\section*{One-phonon selection rules of an acceptor quartet}

A hole bound to an acceptor with angular momentum $J=3/2$ has four Zeeman levels, and therefore six pairs of levels. We derive which pairs a single acoustic phonon can connect and how the transition rates depend on magnetic field and temperature. At each paragraph headed ``Predict'', work out your own answer before reading on.

\subsection*{1. Premises}

\textbf{P1. The quartet.} At zero field the acceptor has four degenerate states that transform as $J=3/2$ under time reversal and under the tetrahedral symmetry of the site. The operator $\mathbf J$ is dimensionless, with $\mathbf J^2=15/4$, and $x,y,z$ are the cube axes. All other hole states lie higher by at least an energy $\Delta$ that is large compared with the Zeeman splittings and with $k_BT$, and we restrict the dynamics to the quartet. There is no static strain or applied electric field, and the model contains no nuclear spins.

\textbf{P2. The Zeeman term.} In a field of magnitude $B$ along the unit vector $\mathbf h$, the Zeeman term is spherical:
\begin{equation}
H_Z=E_Z\,\mathbf h\cdot\mathbf J,\qquad E_Z=g\mu_BB .
\label{eq:zeeman}
\end{equation}
We take $g>0$. The eigenstates $|m\rangle$ of $\mathbf h\cdot\mathbf J$ have energies $mE_Z$, so $m=-3/2$ is the ground state.

\textbf{P3. The coupling.} A lattice displacement $\mathbf u$ acts through a Hermitian operator $H_\varepsilon$ that is linear in the strain $\varepsilon_{ij}=(\partial_iu_j+\partial_ju_i)/2$. Its coefficients are independent of $B$ and respect the zero-field symmetries, including time reversal. The phonon wave number $q$ and the radius $r_0$ of the bound state satisfy $qr_0\ll1$, and we use the strain at the acceptor site.

\textbf{P4. The phonons.} The host is an unbounded, isotropic elastic continuum of density $\rho$. It has one longitudinal branch of speed $v_L$ and two transverse branches of speed $v_T$, in thermal equilibrium at temperature $T$.

\textbf{P5. The rates.} We keep one-phonon processes and calculate them with Fermi's golden rule. The rates are small compared with $E_Z/\hbar$, and the level populations obey rate equations.

\subsection*{2. The operators that strain can couple to}

A Hermitian operator on the quartet is a $4\times4$ matrix with 16 real parameters. By the addition rule for two angular momenta $3/2$, these operators split into tensors of rank $\ell=0,1,2,3$, with $1+3+5+7=16$ components. The components of rank $\ell$ can be taken as the symmetrised, traceless products of $\ell$ components of $\mathbf J$. They are the identity, the dipoles, the quadrupoles and the octupoles.

Time reversal $\Theta$ is antiunitary. For a half-integer angular momentum it satisfies
\begin{equation}
\Theta\,\mathbf J\,\Theta^{-1}=-\mathbf J,\qquad \Theta^2=-1 .
\label{eq:theta}
\end{equation}

\paragraph{Predict.} A strain is unchanged by time reversal. Which of the four ranks can appear in $H_\varepsilon$?

\paragraph{Answer.} Each factor of $\mathbf J$ changes sign, so a tensor of rank $\ell$ is multiplied by $(-1)^\ell$. Premise P3 requires $\Theta H_\varepsilon\Theta^{-1}=H_\varepsilon$, which removes ranks 1 and 3. Rank 0 shifts all four levels equally and causes no transitions. The part of the coupling that causes transitions is therefore quadrupolar in $\mathbf J$.

The site symmetry fixes its form. The twofold rotations about the cube axes pair $\varepsilon_{xy}$ with $J_xJ_y+J_yJ_x$, likewise for the other two shears, and pair the diagonal strains with the squares $J_i^2$. The operations that permute the axes make the three shear coefficients equal. They also leave one coefficient for the terms $J_i^2\varepsilon_{ii}$ and one for the terms $J_i^2\varepsilon_{jj}$ with $i\ne j$. Since $\sum_iJ_i^2=15/4$, the last terms can be rewritten as the former ones plus a multiple of $\mathrm{Tr}\,\varepsilon$. Three real constants remain:
\begin{equation}
H_\varepsilon=a\,\mathrm{Tr}\,\varepsilon
+b\sum_i\Bigl(J_i^2-\frac54\Bigr)\varepsilon_{ii}
+\frac{d}{\sqrt3}\sum_{i<j}(J_iJ_j+J_jJ_i)\,\varepsilon_{ij}.
\label{eq:strain}
\end{equation}
This equation defines our convention for the deformation potentials $a$, $b$ and $d$ of the bound hole. We take $b$ and $d$ to be nonzero.

\subsection*{3. The two forbidden pairs}

\paragraph{Predict.} A tensor of rank 2 changes $m$ by at most 2, so it cannot connect $+3/2$ with $-3/2$. Does this counting settle the pair $+1/2,-1/2$? If not, what else relates these two states?

\paragraph{Answer.} The counting permits that pair, but the two states are time-reversed partners. From Eq.~\eqref{eq:theta},
\begin{equation}
(\mathbf h\cdot\mathbf J)\,\Theta|m\rangle=-\Theta\,(\mathbf h\cdot\mathbf J)|m\rangle=-m\,\Theta|m\rangle .
\label{eq:partner}
\end{equation}
The eigenvalues are nondegenerate, so $\Theta|m\rangle$ equals $|-m\rangle$ up to a phase.

An antiunitary operator obeys $\langle\Theta\phi|\Theta\chi\rangle=\langle\chi|\phi\rangle$. For any state $\psi$, choose $\phi=\Theta\psi$ and $\chi=H_\varepsilon\psi$:
\begin{equation}
\langle\Theta^2\psi|\Theta H_\varepsilon\psi\rangle=\langle H_\varepsilon\psi|\Theta\psi\rangle .
\end{equation}
On the left, $\Theta^2=-1$ and $\Theta H_\varepsilon=H_\varepsilon\Theta$ give $-\langle\psi|H_\varepsilon|\Theta\psi\rangle$. On the right, Hermiticity gives $+\langle\psi|H_\varepsilon|\Theta\psi\rangle$. A number equal to its own negative is zero. Taking $\psi=|m\rangle$ yields the selection rule
\begin{equation}
\langle+\tfrac12|H_\varepsilon|-\tfrac12\rangle=0,\qquad
\langle+\tfrac32|H_\varepsilon|-\tfrac32\rangle=0 .
\label{eq:rule}
\end{equation}
The proof used neither the field direction nor the form of the strain. The rule therefore holds for every $\mathbf h$ and for every phonon direction and polarisation.

The same property of $\Theta$, with $\phi=|m'\rangle$ and $\chi=H_\varepsilon|m\rangle$, gives
\begin{equation}
\bigl|\langle-m'|H_\varepsilon|-m\rangle\bigr|=\bigl|\langle m'|H_\varepsilon|m\rangle\bigr| .
\label{eq:mirror}
\end{equation}
The remaining four pairs thus fall into two classes, which we label by $k=|m-m'|$. The class $k=1$ contains $(+3/2,+1/2)$ and $(-1/2,-3/2)$, with gap $E_Z$. The class $k=2$ contains $(+3/2,-1/2)$ and $(+1/2,-3/2)$, with gap $2E_Z$. Within a class the couplings have equal magnitude.

\subsection*{4. The four allowed pairs}

To obtain the elements themselves, put the field along $z$, the $[001]$ axis. With $J_\pm=J_x\pm iJ_y$ we use the phase convention
\begin{equation}
J_\pm|m\rangle=\sqrt{\tfrac{15}{4}-m(m\pm1)}\;|m\pm1\rangle .
\label{eq:ladder}
\end{equation}
Insert $J_x^2+J_y^2=15/4-J_z^2$, $J_x^2-J_y^2=(J_+^2+J_-^2)/2$ and $J_xJ_y+J_yJ_x=(J_+^2-J_-^2)/(2i)$ into Eq.~\eqref{eq:strain}, and express $J_x$ and $J_y$ through $J_\pm$ in the other two shear terms. The result is
\begin{equation}
H_\varepsilon=a\,\mathrm{Tr}\,\varepsilon+Q\Bigl(J_z^2-\frac54\Bigr)
+\frac{1}{2\sqrt3}\Bigl[S\,(J_+J_z+J_zJ_+)+R\,J_+^2+\mathrm{h.c.}\Bigr],
\end{equation}
where h.c. is the Hermitian conjugate and
\begin{equation}
\begin{aligned}
Q&=b\bigl[\varepsilon_{zz}-\tfrac12(\varepsilon_{xx}+\varepsilon_{yy})\bigr],\\
S&=d\,(\varepsilon_{xz}-i\varepsilon_{yz}),\\
R&=\tfrac{\sqrt3}{2}\,b\,(\varepsilon_{xx}-\varepsilon_{yy})-i\,d\,\varepsilon_{xy}.
\end{aligned}
\label{eq:QSR}
\end{equation}

\paragraph{Predict.} The operator $J_+J_z+J_zJ_+$ raises $m$ by one. Apply it to $|m\rangle$. Which factor enforces Eq.~\eqref{eq:rule}?

\paragraph{Answer.} The two orderings contribute $m$ and $m+1$, so
\begin{equation}
\langle m+1|J_+J_z+J_zJ_+|m\rangle=(2m+1)\sqrt{\tfrac{15}{4}-m(m+1)} .
\end{equation}
The factor $2m+1$ vanishes at $m=-1/2$. For $m=1/2$ and $m=-3/2$ the element is $2\sqrt3$ and $-2\sqrt3$, respectively. Applying Eq.~\eqref{eq:ladder} twice gives $\langle m+2|J_+^2|m\rangle=2\sqrt3$ for both $m=-1/2$ and $m=-3/2$. In the order $m=3/2,\,1/2,\,-1/2,\,-3/2$,
\begin{equation}
H_\varepsilon-a\,\mathrm{Tr}\,\varepsilon=
\begin{pmatrix}
Q&S&R&0\\
S^*&-Q&0&R\\
R^*&0&-Q&-S\\
0&R^*&-S^*&Q
\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The zeros on the antidiagonal are the two forbidden pairs. The class $k=1$ couples through $S$ and the class $k=2$ through $R$.

The same four pairs are allowed for any other field direction. As the strain varies, Eq.~\eqref{eq:strain} with nonzero $b$ and $d$ runs through all real combinations of the five quadrupoles. These include the quadrupoles built from ladder operators about $\mathbf h$, so each of the four pairs is connected by some strain.

\subsection*{5. From matrix element to rate}

Quantise the displacement in a volume $V$:
\begin{equation}
\mathbf u(\mathbf r)=\sum_{\mathbf q,\alpha}\sqrt{\frac{\hbar}{2\rho Vv_\alpha q}}\;
\mathbf e_\alpha\bigl(c_{\mathbf q\alpha}e^{i\mathbf q\cdot\mathbf r}+c^\dagger_{\mathbf q\alpha}e^{-i\mathbf q\cdot\mathbf r}\bigr).
\end{equation}
Here $\alpha$ labels the three branches, $\mathbf e_\alpha$ is a real unit polarisation vector, $c_{\mathbf q\alpha}$ annihilates a phonon, and the mode frequency is $v_\alpha q$. Write $\mathbf q=q\mathbf n$ and differentiate at the acceptor site $\mathbf r=0$:
\begin{equation}
\varepsilon_{ij}=i\sum_{\mathbf q,\alpha}\sqrt{\frac{\hbar q}{2\rho Vv_\alpha}}\;s_{ij}\,
\bigl(c_{\mathbf q\alpha}-c^\dagger_{\mathbf q\alpha}\bigr),\qquad
s_{ij}=\tfrac12(n_ie_j+n_je_i).
\label{eq:modes}
\end{equation}
The dimensionless tensor $s_{ij}$ depends on the direction and branch of the mode, but not on $q$. Let $M_k$ be the element of $H_\varepsilon$ for a pair of class $k$, evaluated with $s_{ij}$ in place of $\varepsilon_{ij}$. For the field along $z$, $|M_1|=|S|$ and $|M_2|=|R|$ with this replacement.

\paragraph{Predict.} The emitted phonon has frequency $\omega_k=kE_Z/\hbar$. How many powers of $\omega_k$ come from the density of modes, how many from the squared strain of one mode, and how many from $M_k$?

\paragraph{Answer.} The density of modes supplies two powers, and the squared amplitude in Eq.~\eqref{eq:modes} supplies one. The element $M_k$ supplies none, because the eigenstates of Eq.~\eqref{eq:zeeman} depend on the direction of the field and not on its magnitude. We expect $\omega_k^3$.

For emission into an empty mode, the golden rule gives
\begin{equation}
\Gamma_k=\frac{2\pi}{\hbar}\sum_{\mathbf q,\alpha}\frac{\hbar q}{2\rho Vv_\alpha}\,|M_k|^2\,
\delta(\hbar\omega_k-\hbar v_\alpha q).
\end{equation}
Replace the sum over $\mathbf q$ by $V(2\pi)^{-3}\,4\pi\int q^2\,\mathrm dq$ times an average over $\mathbf n$, which we denote by an overbar. The radial integral is
\begin{equation}
\int_0^\infty q^3\,\delta(\hbar\omega_k-\hbar v_\alpha q)\,\mathrm dq=\frac{\omega_k^3}{\hbar v_\alpha^4}.
\end{equation}
The volume cancels, and the spontaneous emission rate is
\begin{equation}
\Gamma_k=\frac{\omega_k^3}{2\pi\hbar\rho}\sum_\alpha\frac{\overline{|M_k|^2}_\alpha}{v_\alpha^5}.
\label{eq:golden}
\end{equation}
The longitudinal tensors $n_in_j$ span all symmetric tensors. Since some strain connects each allowed pair, $M_k$ cannot vanish for all $\mathbf n$, and $\Gamma_k$ is positive for every field direction. For the two forbidden pairs the element vanishes mode by mode, so their one-phonon rates are zero in both directions and at any temperature.

\subsection*{6. The angular averages}

We evaluate Eq.~\eqref{eq:golden} for the field along $z$. Because $s_{ij}$ is real, Eq.~\eqref{eq:QSR} gives
\begin{equation}
|M_1|^2=d^2(s_{xz}^2+s_{yz}^2),\qquad
|M_2|^2=\tfrac34b^2(s_{xx}-s_{yy})^2+d^2s_{xy}^2 .
\label{eq:M}
\end{equation}
On the unit sphere $n_z$ is uniformly distributed between $-1$ and $1$, so $\overline{n_z^2}=1/3$ and $\overline{n_z^4}=1/5$. Averaging the identity $n_z^2=n_z^2(n_x^2+n_y^2+n_z^2)$ then gives $\overline{n_x^2n_z^2}=1/15$. The same values hold after any permutation of the axes.

For the longitudinal branch, $\mathbf e=\mathbf n$ and $s_{ij}=n_in_j$. Hence
\begin{equation}
\overline{s_{xz}^2}\Big|_L=\frac1{15},\qquad
\overline{(s_{xx}-s_{yy})^2}\Big|_L=\frac25-\frac2{15}=\frac4{15}.
\end{equation}

\paragraph{Predict.} Can you find the sum over the two transverse branches without constructing their polarisation vectors?

\paragraph{Answer.} Sum over all three branches and subtract the longitudinal one. The three polarisations form an orthonormal basis, so $\sum_\alpha e_{\alpha i}e_{\alpha j}=\delta_{ij}$. This gives $\sum_\alpha s_{xz}^2=(n_x^2+n_z^2)/4$, with average $1/6$, and $\sum_\alpha(s_{xx}-s_{yy})^2=n_x^2+n_y^2$, with average $2/3$. For the two transverse branches together,
\begin{equation}
\overline{s_{xz}^2}\Big|_T=\frac16-\frac1{15}=\frac1{10},\qquad
\overline{(s_{xx}-s_{yy})^2}\Big|_T=\frac23-\frac4{15}=\frac25 .
\end{equation}

Each transverse sum is $3/2$ times its longitudinal counterpart. The sound speeds therefore enter through the single combination
\begin{equation}
K=\frac1{v_L^5}+\frac{3}{2v_T^5}.
\label{eq:K}
\end{equation}
By Eq.~\eqref{eq:M}, the longitudinal averages of $|M_1|^2$ and $|M_2|^2$ are $2d^2/15$ and $(3b^2+d^2)/15$. Insert them into Eq.~\eqref{eq:golden} with $\omega_1=E_Z/\hbar$ and $\omega_2=2E_Z/\hbar$:
\begin{equation}
\Gamma_1=\frac{d^2K\,E_Z^3}{15\pi\hbar^4\rho},\qquad
\Gamma_2=\frac{4(3b^2+d^2)K\,E_Z^3}{15\pi\hbar^4\rho}.
\label{eq:rates}
\end{equation}
Their ratio is
\begin{equation}
\frac{\Gamma_2}{\Gamma_1}=4\Bigl(1+\frac{3b^2}{d^2}\Bigr),
\label{eq:ratio}
\end{equation}
independent of the field strength and of the elastic parameters. For $d^2=3b^2$ the two averaged couplings are equal, and the ratio reduces to the cube of the ratio of the gaps, which is 8.

\subsection*{7. Dependence on field and temperature}

A mode holding $N$ phonons has squared matrix elements $N+1$ for $c^\dagger$ and $N$ for $c$. Thermal averaging gives the downward and upward rates
\begin{equation}
W_k^\downarrow=\Gamma_k(N_k+1),\qquad W_k^\uparrow=\Gamma_kN_k,\qquad
N_k=\frac1{e^{x_k}-1},\qquad x_k=\frac{kE_Z}{k_BT}.
\label{eq:W}
\end{equation}
Their ratio $W_k^\uparrow/W_k^\downarrow=e^{-x_k}$ satisfies detailed balance. We define the relaxation rate of class $k$ as their sum,
\begin{equation}
\lambda_k=W_k^\downarrow+W_k^\uparrow=\Gamma_k\coth\frac{x_k}{2}.
\label{eq:lambda}
\end{equation}

\paragraph{Predict.} We have $\Gamma_k\propto B^3$. What becomes of this power when $k_BT$ is much larger than both gaps?

\paragraph{Answer.} One power of $B$ is replaced by one power of $T$, because $\coth(x_k/2)$ tends to $2/x_k$ for small $x_k$. For large $x_k$ it tends to 1. At fixed field direction the two limits are
\begin{equation}
\lambda_k\simeq
\begin{cases}
\Gamma_k\;\propto\;B^3, & k_BT\ll E_Z,\\[4pt]
\dfrac{2k_BT}{kE_Z}\,\Gamma_k\;\propto\;B^2T, & k_BT\gg2E_Z .
\end{cases}
\label{eq:limits}
\end{equation}
In the cold limit the $B^3$ law belongs to the downward rate, and the upward rate carries the further factor $e^{-x_k}$. In the hot limit each of the two rates approaches $\lambda_k/2$. For the field along $z$, the hot limit reads
\begin{equation}
\lambda_1\simeq\frac{2d^2K\,E_Z^2\,k_BT}{15\pi\hbar^4\rho},\qquad
\lambda_2\simeq\frac{4(3b^2+d^2)K\,E_Z^2\,k_BT}{15\pi\hbar^4\rho}.
\end{equation}
Logarithmic differentiation of Eq.~\eqref{eq:lambda} at fixed $T$ gives the field exponent between the limits:
\begin{equation}
\frac{\partial\ln\lambda_k}{\partial\ln B}=3-\frac{x_k}{\sinh x_k}.
\label{eq:slope}
\end{equation}
It rises from 2 to 3 as $x_k$ increases.

Equations~\eqref{eq:rule} and \eqref{eq:limits} are the main result. Under P1 to P5, the pairs $\pm1/2$ and $\pm3/2$ have no direct one-phonon transition, while the other four pairs relax as $B^3$ in the cold limit and as $B^2T$ in the hot limit. Both statements hold for any field direction; the prefactors in Eq.~\eqref{eq:rates} are those for $[001]$.

\subsection*{8. How the populations evolve}

\paragraph{Predict.} Prepare the hole in $m=+3/2$. Can it reach $m=-3/2$? If so, with what power of the time $t$ does that population start to grow?

\paragraph{Answer.} It gets there in two allowed steps, through $+1/2$ or through $-1/2$, so the growth starts as $t^2$.

To solve the rate equations, write $m=\sigma+2\tau$ with $\sigma=\pm1/2$ and $\tau=\pm1/2$. Each level corresponds to one pair of labels. The $k=1$ transitions flip $\sigma$ at fixed $\tau$, the $k=2$ transitions flip $\tau$ at fixed $\sigma$, and the forbidden transitions would flip both at once. By Eq.~\eqref{eq:mirror}, the flip rates of either label do not depend on the value of the other. The labels therefore evolve as two independent two-level systems.

Let $p_1$ be the probability of $\sigma=+1/2$ and $p_2$ that of $\tau=+1/2$. Then
\begin{equation}
\frac{\mathrm dp_k}{\mathrm dt}=-W_k^\downarrow p_k+W_k^\uparrow(1-p_k)=-\lambda_k(p_k-f_k),
\qquad f_k=\frac{W_k^\uparrow}{\lambda_k},
\end{equation}
with solution $p_k(t)=f_k+[p_k(0)-f_k]e^{-\lambda_kt}$. This shows that $\lambda_k$ is the rate at which equilibrium is approached. If the hole starts in a definite level, each population is a product of one probability for $\sigma$ and one for $\tau$. Any initial distribution is a weighted sum of such cases, so the decay constants of the quartet are $\lambda_1$, $\lambda_2$ and $\lambda_1+\lambda_2$.

For the two forbidden pairs, the downward transfer probabilities are
\begin{equation}
\begin{aligned}
P_{+3/2\to-3/2}&=(1-f_1)(1-f_2)(1-e^{-\lambda_1t})(1-e^{-\lambda_2t}),\\
P_{+1/2\to-1/2}&=f_1(1-f_2)(1-e^{-\lambda_1t})(1-e^{-\lambda_2t}).
\end{aligned}
\label{eq:transfer}
\end{equation}
At short times they become $W_1^\downarrow W_2^\downarrow t^2$ and $W_1^\uparrow W_2^\downarrow t^2$. The selection rule appears as the absence of a term linear in $t$. The second transfer needs the absorption of a phonon, so in the cold limit it carries the factor $e^{-x_1}$. The level $+1/2$ nevertheless has a finite lifetime at $T=0$, since it decays to $-3/2$ at the rate $\Gamma_2$.

\subsection*{9. How a static strain can break the rule}

\paragraph{Predict.} Relax P1 by adding a static strain. Which step in the proof of Eq.~\eqref{eq:rule} is lost?

\paragraph{Answer.} The Zeeman term is odd under time reversal and the static strain term is even. The eigenstates of their sum need not be time-reversed partners, so Eq.~\eqref{eq:partner} no longer applies to them.

For example, take the field along $z$ and a static shear $\varepsilon_{xz}^{(0)}$, and put $S_0=d\,\varepsilon_{xz}^{(0)}$ with $|S_0|\ll E_Z$. First-order perturbation theory with Eq.~\eqref{eq:matrix} changes the two middle states to
\begin{equation}
|+\tfrac12\rangle'=|+\tfrac12\rangle-\frac{S_0}{E_Z}|+\tfrac32\rangle,\qquad
|-\tfrac12\rangle'=|-\tfrac12\rangle-\frac{S_0}{E_Z}|-\tfrac32\rangle .
\end{equation}
The strain of a phonon connects each admixture to the other state through $R$, and the two contributions add:
\begin{equation}
{}'\langle+\tfrac12|H_\varepsilon|-\tfrac12\rangle'=-\frac{2S_0}{E_Z}\,R .
\label{eq:mix}
\end{equation}
The forbidden element is thus restored in proportion to the static shear, on the strain scale $E_Z/|d|$.

\subsection*{10. Numerical illustration: boron in relaxed silicon-28}

We model a boron acceptor in relaxed silicon-28 at $B$ = 0.3 T along $[001]$ and $T$ = 30 mK. The assumed parameters are $g$ = 1, $|b|$ = 1.5 eV, $|d|$ = 4 eV, $\rho$ = 2300 kg/m$^3$, $r_0$ = 2 nm and $\Delta$ = 20 meV. The results below are those of this model.

For the stiffness we adopt the compiled values for silicon (Oses 2018, temperature not stated): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They must be reduced to the isotropic medium of P4. In a cubic crystal, the stiffness for a displacement along the propagation direction $\mathbf n$ is $C_{11}\sum_in_i^4+2(C_{12}+2C_{44})\sum_{i<j}n_i^2n_j^2$. The stiffnesses for three orthogonal polarisations sum to $C_{11}+2C_{44}$. We define $\rho v_L^2$ as the directional average of the first expression and share the remainder equally between the transverse branches. The averages of Section 6 give
\begin{equation}
\rho v_L^2=\frac{3C_{11}+2C_{12}+4C_{44}}{5},\qquad
\rho v_T^2=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\end{equation}
Hence $v_L$ = 9.05 km/s and $v_T$ = 5.44 km/s. By Eq.~\eqref{eq:K}, transverse phonons carry 95\% of each rate.

\paragraph{Predict.} The energies are $E_Z$ = 17.4 $\mu$eV and $k_BT$ = 2.59 $\mu$eV. Which limit of Eq.~\eqref{eq:limits} applies, and which of the three excited levels lives longest?

\paragraph{Answer.} We have $x_1$ = 6.72 and $x_2$ = 13.4. Equation~\eqref{eq:slope} gives field exponents of 2.98 and 3.00, so both classes are in the $B^3$ regime. Equation~\eqref{eq:rates} gives $\Gamma_1$ = 0.219 $\mu$s$^{-1}$ and $\Gamma_2$ = 1.24 $\mu$s$^{-1}$, in the ratio 5.69 required by Eq.~\eqref{eq:ratio}. The upward rates are $W_1^\uparrow$ = 265 s$^{-1}$ and $W_2^\uparrow$ = 1.82 s$^{-1}$. The lifetime of a level is the inverse of the sum of the rates that leave it:

\begin{center}
\begin{tabular}{ccc}
Level $m$ & Total rate out & Lifetime\\
\hline
$+3/2$ & $W_1^\downarrow+W_2^\downarrow$ & 0.684 $\mu$s\\
$+1/2$ & $W_1^\uparrow+W_2^\downarrow$ & 0.804 $\mu$s\\
$-1/2$ & $W_1^\downarrow+W_2^\uparrow$ & 4.57 $\mu$s\\
$-3/2$ & $W_1^\uparrow+W_2^\uparrow$ & 3.75 ms
\end{tabular}
\end{center}

The longest-lived excited level is $-1/2$, which has no downward transition of class $k=2$.

These values satisfy the inequalities in the premises. The largest resonant wave number, $q=2E_Z/(\hbar v_T)$, gives $qr_0$ = 0.019. The full Zeeman width $3E_Z$ is 0.26\% of $\Delta$, and $k_BT$ is smaller still. The largest decay constant, $\lambda_1+\lambda_2$, is 55 parts per million of $E_Z/\hbar$. By Eq.~\eqref{eq:mix}, treating the crystal as relaxed requires a static shear small compared with $E_Z/|d|$ = 4.3 parts per million.

The model quartet therefore relaxes with the time constants $1/\lambda_1$ = 4.56 $\mu$s and $1/\lambda_2$ = 0.804 $\mu$s. At $t=1/\lambda_1$, Eq.~\eqref{eq:transfer} gives a probability of 62.9\% for $+3/2\to-3/2$ and of 0.076\% for $+1/2\to-1/2$. Both transfers proceed through the allowed pairs, since the direct one-phonon rate of each is zero.

A steepening from $B^2$ to $B^3$ appears in both relaxation rates $\lambda_1$ and $\lambda_2$, plotted against the field along $[001]$ at $T$ = 30 mK with the other parameters unchanged. The hot and cold limits of $\lambda_1$ from Eq.~\eqref{eq:limits} cross where $E_Z=2k_BT$, at $B$ = 0.089 T, and $\lambda_2$ bends at half that field because its gap is twice as large. At the 0.3 T of our example, $\lambda_1$ has already merged with its cold limit $\Gamma_1$.

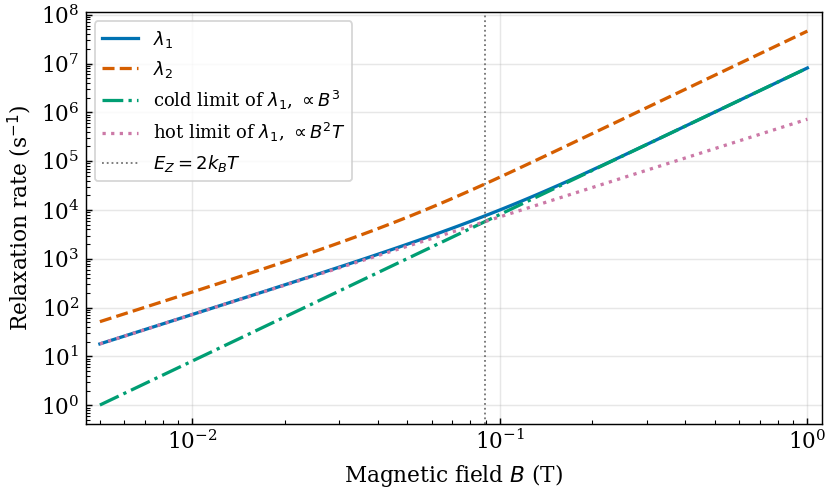

